\section*{Redundant sense amplifiers at fixed total area: the assumption of independent offsets}

\paragraph{Statement.}
One sense amplifier of offset standard deviation $\sigma$ is replaced by $K\ge 2$ amplifiers, each with $1/K$ of its area, and the one with the smallest offset magnitude is used. The differential input is $\pm\Delta V$. Write
\begin{equation}
z=\frac{\Delta V}{\sigma},\qquad x=\frac{z}{\sqrt K},\qquad
\varphi(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}},\qquad
q=2Q(x),
\end{equation}
where $Q(x)=\int_x^\infty\varphi(u)\,du$. If the $K$ offsets are independent, the failure probability is
\begin{equation}
P_K(0)=q^K=\left[2Q\!\left(\frac{z}{\sqrt K}\right)\right]^K .
\end{equation}
If every pair of offsets instead has the correlation coefficient $\rho\ge 0$, with the distribution of each single offset unchanged, then at fixed $x$
\begin{equation}
P_K(\rho)=q^K\left[1+K(K-1)\left(\frac{x\varphi(x)}{q}\right)^{2}\rho^2+O(\rho^3)\right].
\end{equation}
The term linear in $\rho$ vanishes, and the first correction raises the failure probability.

\paragraph{Premises.}
Offsets are jointly Gaussian with zero mean, and their variance is inversely proportional to amplifier area. Each small amplifier therefore has standard deviation $\sigma\sqrt K$. The selection circuit takes no area and makes no error, and noise is left out. An amplifier fails if it misreads at least one of the two data values, that is, if its offset $V_i$ satisfies $|V_i|>\Delta V$. The group fails if all $K$ amplifiers fail.

\paragraph{Where independence enters.}
The probability that one small amplifier fails is $2Q(\Delta V/(\sigma\sqrt K))=q$, whatever the correlation. Independence enters at the next step, where the joint probability of $K$ failures is written as the product $q^K$.

With $Q(x)\sim\varphi(x)/x$ for $x\to\infty$, this product becomes, for $z\gg\sqrt K$ at fixed $K$,
\begin{equation}
P_K(0)\simeq\left(\frac{2K}{\pi z^2}\right)^{K/2}e^{-z^2/2}.
\end{equation}
The single amplifier has the same exponential factor, with prefactor $(2/\pi z^2)^{1/2}$. The gain from redundancy thus lies in the prefactor at this order.

\paragraph{Proof of the correction.}
Equal correlation $\rho$ is represented by a shared part $C$ and individual parts $E_i$, all independent standard normal variables:
\begin{equation}
\frac{V_i}{\sigma\sqrt K}=\sqrt{\rho}\,C+\sqrt{1-\rho}\,E_i .
\end{equation}
For a given value $C=c$ the amplifiers fail independently, each with probability
\begin{equation}
g(c)=Q\!\left(\frac{x-\sqrt\rho\,c}{\sqrt{1-\rho}}\right)+Q\!\left(\frac{x+\sqrt\rho\,c}{\sqrt{1-\rho}}\right),
\end{equation}
so that $P_K(\rho)=\langle g(C)^K\rangle$, the average being over $C$.

Put $t=\sqrt\rho$. The first argument is $x+h$ with $h=-tc+t^2x/2+O(t^3)$. Using $Q'=-\varphi$ and $Q''=x\varphi$,
\begin{equation}
Q(x+h)=Q(x)+tc\,\varphi(x)+\frac{t^2}{2}\,x\varphi(x)\,(c^2-1)+O(t^3).
\end{equation}
The second term of $g$ follows by $c\to-c$. In the sum the odd powers of $t$ cancel:
\begin{equation}
g(c)=q+\delta(c),\qquad \delta(c)=\rho\,x\varphi(x)\,(c^2-1)+O(\rho^2).
\end{equation}
For $t\le 1/2$ the $t$-derivatives of $g$ are bounded by polynomials in $|c|$, so the expansion may be averaged term by term.

Since each single offset keeps its distribution, $\langle g\rangle=q$ and hence $\langle\delta\rangle=0$ to all orders. This removes the linear term. With $\langle(C^2-1)^2\rangle=2$,
\begin{equation}
\langle\delta^2\rangle=2\rho^2x^2\varphi(x)^2+O(\rho^3),
\end{equation}
while $\langle\delta^j\rangle=O(\rho^3)$ for $j\ge3$. The binomial expansion of $(q+\delta)^K$ contributes $\frac{1}{2}K(K-1)\,q^{K-2}\langle\delta^2\rangle$, which gives the stated correction.

For large $x$, $x\varphi(x)/q\sim x^2/2$, and the coefficient of $\rho^2$ approaches $\frac{1}{4}\left(1-\frac{1}{K}\right)z^4$. The sensitivity to correlation therefore grows as the fourth power of the swing-to-offset ratio.

\paragraph{Size of the correction.}
Take $K=$ 4, a swing of 60 mV and $\sigma=$ 10 mV. Then $z=$ 6, $x=$ 3, and each small amplifier has an offset standard deviation of 20 mV. The single amplifier fails with probability 1.97 × 10⁻⁹, the independent group with probability 5.31 × 10⁻¹¹. The coefficient of $\rho^2$ is 291.

The table uses assumed correlations. It compares the quadratic term with the full relative increase $P_K(\rho)/P_K(0)-1$, obtained by integrating $g(c)^K\varphi(c)$ numerically.

\begin{center}
\begin{tabular}{ccc}
\hline
$\rho$ (assumed) & quadratic term & full relative increase\\
\hline
0.01 & 0.0291 & 0.0335\\
0.02 & 0.116 & 0.157\\
0.05 & 0.728 & 1.71\\
\hline
\end{tabular}
\end{center}

The quadratic term lies below the full increase in all three rows. At $\rho=$ 0.05 the full failure probability is 1.44 × 10⁻¹⁰. The single amplifier's failure probability is still larger, by a factor of 13.7, compared with 37.1 for independent offsets.

Writing the joint probability of $K$ failures as the product $q^K$ is the step tested in the figure, which shows the failure probability against $\rho$ for $K=$ 4, $\Delta V=$ 60 mV and $\sigma=$ 10 mV. The full probability rises away from the independent value and faster than the expansion up to $\rho^2$. It crosses the level of the single amplifier, beyond which the redundant group is the worse choice, while the quadratic expansion stays below that level over the whole range shown.

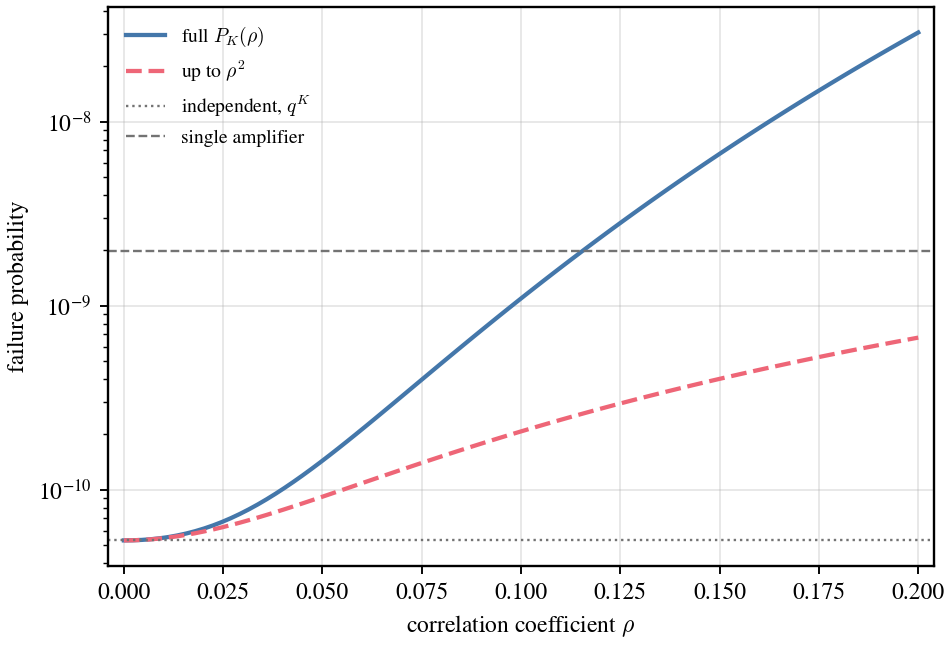

